# Frictional pressure loss in an ultrapure water loop with uniform take-off

A distribution main of constant inner diameter $D$ and length $L$ receives the volume flow $Q_0$. Consumers draw water evenly along it, and the fraction $f$ of the inlet flow leaves the far end as return. The frictional loss, divided by the loss of the same main carrying $Q_0$ over its whole length, is

$$F(f,m)=\frac{1-f^{\,3-m}}{(3-m)(1-f)},\qquad 0\le f<1,\quad 0\le m\le 1 .$$

Here $m$ is the exponent in the friction law $\lambda\propto \mathrm{Re}^{-m}$. This page derives $F$, its limits and its crossovers, and applies them to a smooth polymer main with the Blasius exponent $m=1/4$.

## Premises and conventions

- The flow is steady, and density $\rho$ and viscosity $\mu$ are constant. The main is horizontal and has no losses from fittings.
- $x$ runs from the inlet to the return end. The mean velocity is $u=4Q/(\pi D^2)$ and the Reynolds number is $\mathrm{Re}=\rho uD/\mu$. The index 0 marks inlet values.
- $\lambda$ is the Darcy friction factor, so the frictional loss per length is $\lambda\rho u^2/(2D)$.
- The friction at each $x$ is that of fully developed flow at the local $Q(x)$, with $\lambda=C\,\mathrm{Re}^{-m}$.
- The take-off is continuous and uniform until the section on separate taps.

## Dimensional analysis

The loss $\Delta p_f$ depends on $L$, $D$, $\rho$, $\mu$, $Q_0$ and the pure number $f$. The six dimensional quantities contain three base dimensions, so they form three groups:

$$\frac{\Delta p_f}{\tfrac12\rho u_0^2},\qquad \frac{L}{D},\qquad \mathrm{Re}_0 .$$

Local friction adds up along the pipe. If $L$ is stretched at fixed $f$, the flow profile stretches with it, and the loss is proportional to $L$. Hence

$$\frac{\Delta p_f}{\tfrac12\rho u_0^2}=\frac{L}{D}\,\lambda_0\,F,\qquad \lambda_0=C\,\mathrm{Re}_0^{-m}.$$

The power law makes $F$ independent of $\mathrm{Re}_0$, because a common factor in the flow cancels from the ratio of local to inlet friction. Inserting $u_0$ and $\mathrm{Re}_0$ gives

$$\Delta p_f=\frac{8C}{\pi^2}\left(\frac{\pi}{4}\right)^{m}\frac{\rho^{1-m}\mu^{m}L\,Q_0^{2-m}}{D^{5-m}}\,F(f,m).$$

For $m=1/4$ the loss scales as $Q_0^{7/4}D^{-19/4}\rho^{3/4}\mu^{1/4}$ at fixed $f$. For $m=1$ and $C=64$ the density drops out and the prefactor becomes $128/\pi$, which is the Hagen–Poiseuille law multiplied by $F$.

## Derivation of the reduction factor

Let $s=x/L$ and $q=Q/Q_0$. Uniform take-off means

$$q(s)=1-(1-f)s .$$

The local loss per length is $q^{2-m}$ times its inlet value. With $dq=-(1-f)\,ds$,

$$F=\int_0^1 q^{2-m}\,ds=\frac{1}{1-f}\int_f^1 q^{2-m}\,dq=\frac{1-f^{3-m}}{(3-m)(1-f)} .$$

Two special cases are polynomials: $F=(1+f+f^2)/3$ for $m=0$ and $F=(1+f)/2$ for $m=1$. A main without return has $F=1/(3-m)$. This is $1/3$ for $m=0$ and $4/11$ for $m=1/4$.

## Small and large return fraction

**Little return, $f\to0$.** Expanding $1/(1-f)$ gives, for $0<m<1$,

$$F=\frac{1}{3-m}\left[1+f+f^2-f^{3-m}+O(f^3)\right].$$

The leading correction is linear in $f$, although the friction at the far end vanishes faster than linearly. It arises because a return flow raises the flow along the whole main.

**Nearly constant flow, $f\to1$.** Let $\varepsilon=1-f$. Expanding $(1-\varepsilon s)^{2-m}$ and integrating over $s$ gives

$$F=1-\frac{2-m}{2}\,\varepsilon+\frac{(2-m)(1-m)}{6}\,\varepsilon^2+O(\varepsilon^3).$$

**Crossover.** The two linear forms are

$$T_0=\frac{1+f}{3-m},\qquad T_1=1-\frac{2-m}{2}(1-f).$$

For $m<1$ they meet at

$$f_\times=\frac{2-m}{4-m},\qquad T_0=T_1=\frac{2}{4-m}.$$

To see this, multiply $T_0=T_1$ by $2(3-m)$ and collect terms. The result is $(1-m)(2-m)=f(1-m)(4-m)$, from which $1-m$ cancels.

For $m=1/4$ the crossover lies at $f_\times=7/15$, or 0.467. For each $s$, $q$ is linear in $f$ and $q^{2-m}$ is convex in $q$, so $F$ is convex in $f$. Both tangents therefore lie on or below $F$. The gap between $F$ and the larger tangent grows up to $f_\times$ and shrinks beyond it, so its maximum is at the crossover. There $F=$ 0.598 and the tangents give 0.533, which is 10.8 % lower.

The plot below shows $F$ and the two tangents $T_0$ and $T_1$ against the return fraction for $m=$ 0.25. The full result leaves $T_0$ as $f$ grows and approaches $T_1$ towards $f=1$, and its gap to the larger tangent is widest at the marked crossover $f_\times$.

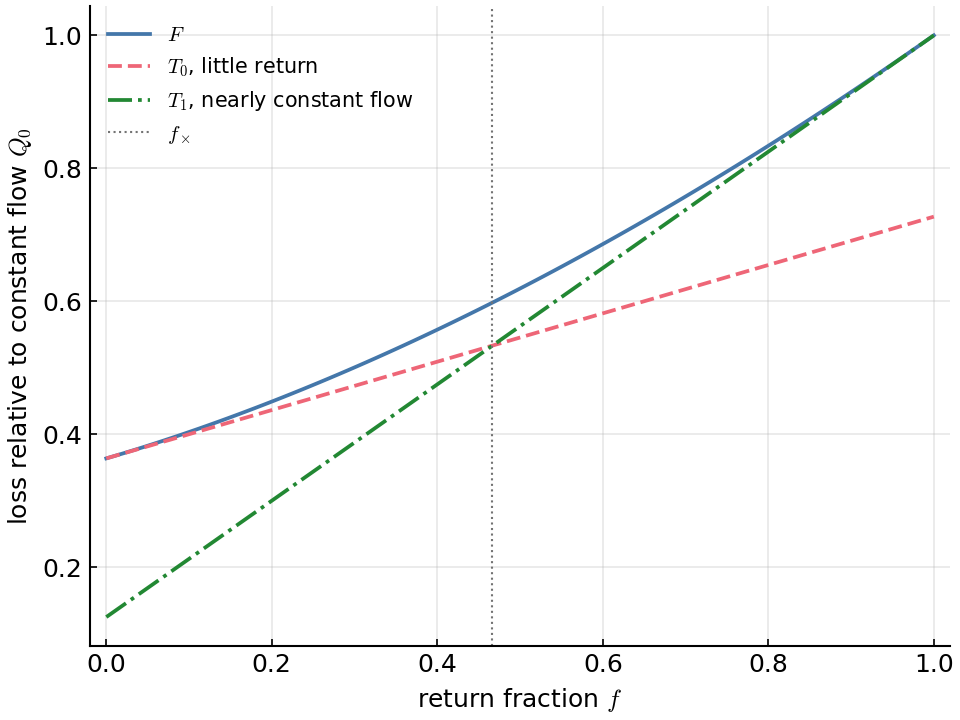

## The mean-flow shortcut

Replacing the varying flow by its mean, $Q_0(1+f)/2$, gives the estimate

$$M=\left(\frac{1+f}{2}\right)^{2-m}.$$

By Jensen's inequality for the convex function $q^{2-m}$, $M\le F$. Near constant flow the two agree through first order, and

$$F-M=\frac{(2-m)(1-m)}{24}\,\varepsilon^2+O(\varepsilon^3).$$

At $f=0$ the ratio is $M/F=(3-m)/2^{2-m}$, or 0.818 for $m=1/4$. The table compares the estimates for this exponent.

| $f$ | $F$ | larger of $T_0,T_1$ | $M$ |
|---|---:|---:|---:|
| 0 | 0.364 | 0.364 | 0.297 |
| 1/4 | 0.474 | 0.455 | 0.439 |
| 1/2 | 0.619 | 0.562 | 0.604 |
| 3/4 | 0.795 | 0.781 | 0.792 |

## Small and large friction exponent

The exponent connects a constant friction factor, $m=0$, with laminar friction, $m=1$. Since $q\le1$, $F$ increases with $m$ for $f<1$. This concerns the loss ratio; the reference loss at constant $Q_0$ also changes with the friction law.

Near $m=0$, use $q^{2-m}=q^2(1-m\ln q+\cdots)$. Integration by parts gives, for $0<f<1$,

$$F=\frac{1+f+f^2}{3}+\frac{m}{1-f}\left[\frac{1-f^3}{9}+\frac{f^3\ln f}{3}\right]+O(m^2).$$

Near $m=1$, let $\delta=1-m$. Then

$$F=\frac{1+f}{2}-\frac{\delta}{1-f}\left[\frac{1-f^2}{4}+\frac{f^2\ln f}{2}\right]+O(\delta^2).$$

At $f=0$ the logarithmic terms have the limit zero, and the two linear forms are $1/3+m/9$ and $1/2-(1-m)/4$. They meet at $m_\times=3/5$. The Blasius exponent lies on the small-$m$ side. There the first form gives 0.361, the second gives 0.312, and the full result is 0.364.

## Fixed consumption instead of fixed inlet flow

If the consumers' total demand $W=(1-f)Q_0$ is fixed, a larger return fraction also raises $Q_0$. A suitable variable is the return flow per consumed flow,

$$r=\frac{f}{1-f},\qquad Q_0=W(1+r),\qquad Q(L)=Wr .$$

Relative to a main carrying the constant flow $W$, the loss is

$$G(r,m)=\frac{(1+r)^{3-m}-r^{3-m}}{3-m}.$$

Its limits are

$$G=\frac{1}{3-m}+r+O(r^2)\quad(r\to0),$$

$$G=r^{2-m}\left[1+\frac{2-m}{2r}+O(r^{-2})\right]\quad(r\to\infty).$$

The leading terms are equal at $r_\times=(3-m)^{-1/(2-m)}$, which is 0.561 for $m=1/4$. This corresponds to $f=$ 0.359. Below $r_\times$ the demand sets the leading term; above it the recirculated flow does.

The two descriptions answer different questions. At fixed $Q_0$, raising $f$ from 0 towards 1 increases the loss by the finite factor $3-m$. At fixed $W$, the loss grows without bound as $(1-f)^{-(2-m)}$.

## Where the loss sits

The fraction of the total frictional loss reached when the flow has fallen to $q$ is $(1-q^{3-m})/(1-f^{3-m})$. Half of it has occurred at

$$s_{1/2}=\frac{1}{1-f}\left[1-\left(\frac{1+f^{3-m}}{2}\right)^{1/(3-m)}\right].$$

Without return, $s_{1/2}=1-2^{-1/(3-m)}$, or 0.223 for $m=1/4$. Near constant flow, the condition $s-(2-m)\varepsilon s^2/2=\tfrac12[1-(2-m)\varepsilon/2]$ gives

$$s_{1/2}=\frac12-\frac{2-m}{8}\,\varepsilon+O(\varepsilon^2).$$

## Few and many separate taps

Let $N$ equal taps sit at $x=L/N,2L/N,\dots,L$. The flow is constant between taps, and

$$F_N=\frac1N\sum_{k=0}^{N-1}\left[1-(1-f)\frac{k}{N}\right]^{2-m}.$$

One tap at the end gives $F_1=1$. For many taps and $0<f<1$, the Euler–Maclaurin formula gives

$$F_N=F+\frac{1-f^{2-m}}{2N}+\frac{(2-m)(1-f)(1-f^{1-m})}{12N^2}+O(N^{-4}).$$

The first correction is positive because each section carries its upstream flow until the next tap. It equals the continuous term at $N_\times=(1-f^{2-m})/(2F)$. For $N\gg N_\times$ the relative correction is $N_\times/N$ to leading order.

## Friction against pressure recovery

A static pressure gauge does not read the frictional loss alone, because the water slows down along the main. Assume a flat velocity profile and let the withdrawn water leave with the axial velocity $u$ of the main. For a slice of cross-section $A$, the change of axial momentum flow is $2\rho Au\,du$ in the main plus $-\rho Au\,du$ carried out by the take-off. The momentum balance is therefore

$$dp=-\frac{\lambda\rho u^2}{2D}\,dx-\rho u\,du .$$

Since $du<0$, the last term raises the pressure. With $\Lambda=\lambda_0L/D$, integration gives

$$\frac{p(0)-p(L)}{\tfrac12\rho u_0^2}=\Lambda F-(1-f^2).$$

Friction and recovery balance over the whole main at the length

$$L_\times=\frac{D}{\lambda_0}\,\frac{1-f^2}{F}.$$

A longer main has a net static pressure drop, and a shorter one has a net rise. Locally, $dp/dx=0$ requires $\Lambda q^{2-m}=2(1-f)q$, so for $m<1$

$$q_*=\left[\frac{2(1-f)}{\Lambda}\right]^{1/(1-m)} .$$

The pressure falls where $q>q_*$ and rises where $q<q_*$. It has a minimum inside the main if $f<q_*<1$.

## Crossover to laminar flow near a dead end

With $f=0$ the local Reynolds number falls to zero, so a turbulent power law cannot be carried to the end unchanged. As a model, take the larger of $C\,\mathrm{Re}^{-m}$ and the laminar value $64/\mathrm{Re}$. For $m<1$ the two meet at

$$\mathrm{Re}_\times=\left(\frac{64}{C}\right)^{1/(1-m)},\qquad q_c=\frac{\mathrm{Re}_\times}{\mathrm{Re}_0}.$$

If $q_c<1$, the laminar stretch $q<q_c$ has the relative loss per length $q_c^{1-m}q$ in place of $q^{2-m}$. The increase of $F$ is

$$\int_0^{q_c}\left(q_c^{1-m}q-q^{2-m}\right)dq=\frac{1-m}{2(3-m)}\,q_c^{3-m}.$$

Relative to $F=1/(3-m)$, the correction is $(1-m)q_c^{3-m}/2$. With a return fraction $f\ge q_c$, the laminar branch is not entered and the correction is zero.

## Numbers for a smooth polymer main

The example has $D=$ 80 mm, $L=$ 200 m, $Q_0=$ 0.0055 m³/s and $f=$ 0.3. The model liquid has an assumed density of 1000 kg/m³ and an assumed viscosity of 0.001 Pa s. The Blasius law is taken with $m=$ 0.25 and the assumed prefactor $C=$ 0.3164. The results belong to this model.

| Quantity | Value |
|---|---:|
| Inlet velocity $u_0$ | 1.09 m/s |
| Inlet Reynolds number $\mathrm{Re}_0$ | 8.75 × 10⁴ |
| Return-end Reynolds number $f\,\mathrm{Re}_0$ | 2.63 × 10⁴ |
| Inlet friction factor $\lambda_0$ | 0.0184 |
| Loss at constant flow $Q_0$ | 27.5 kPa |
| Reduction factor $F$ | 0.501 |
| Frictional loss with uniform take-off | 13.8 kPa |
| Static pressure drop after recovery | 13.2 kPa |
| Balance length $L_\times$ | 7.91 m |
| Position of half the frictional loss, $s_{1/2}$ | 0.304 |

The return-end Reynolds number exceeds $\mathrm{Re}_\times=$ 1190, so the whole main stays on the Blasius branch of the composite model. The flow ratio for a pressure minimum is $q_*=$ 0.00951, which is below $f$. The static pressure therefore falls all the way to the return end.

The return per consumption is $r=$ 0.429, below $r_\times$, and $G=$ 0.934. With 20 separate taps, the sum gives $F_N=$ 0.523, an increase of 4.42 % over continuous take-off.

**Closing the return.** At the same $Q_0$ but with $f=0$, the frictional loss is 10.0 kPa. The pressure minimum then lies at $q_*=$ 0.0153, a distance $q_*L=$ 3.06 m before the dead end. The laminar stretch begins later, at $q_c=$ 0.0136, and changes the frictional loss by the relative amount 2.74 × 10⁻⁶.

**Choosing the diameter.** At fixed $Q_0$, $L$ and liquid, the loss scales as $F/D^{5-m}$. A main with uniform take-off therefore has the same frictional loss as a constant-flow main of diameter $D$ if its own diameter is

$$D'=D\,F^{1/(5-m)} .$$

The ratio $D'/D$ tends to $(3-m)^{-1/(5-m)}$ without return and to $1-(2-m)\varepsilon/[2(5-m)]$ near constant flow. In the example $D'=$ 69.2 mm, with the same power law used at the higher Reynolds number. At equal diameter, uniform take-off multiplies the frictional loss by 0.501; at equal frictional loss, it multiplies the diameter by 0.864.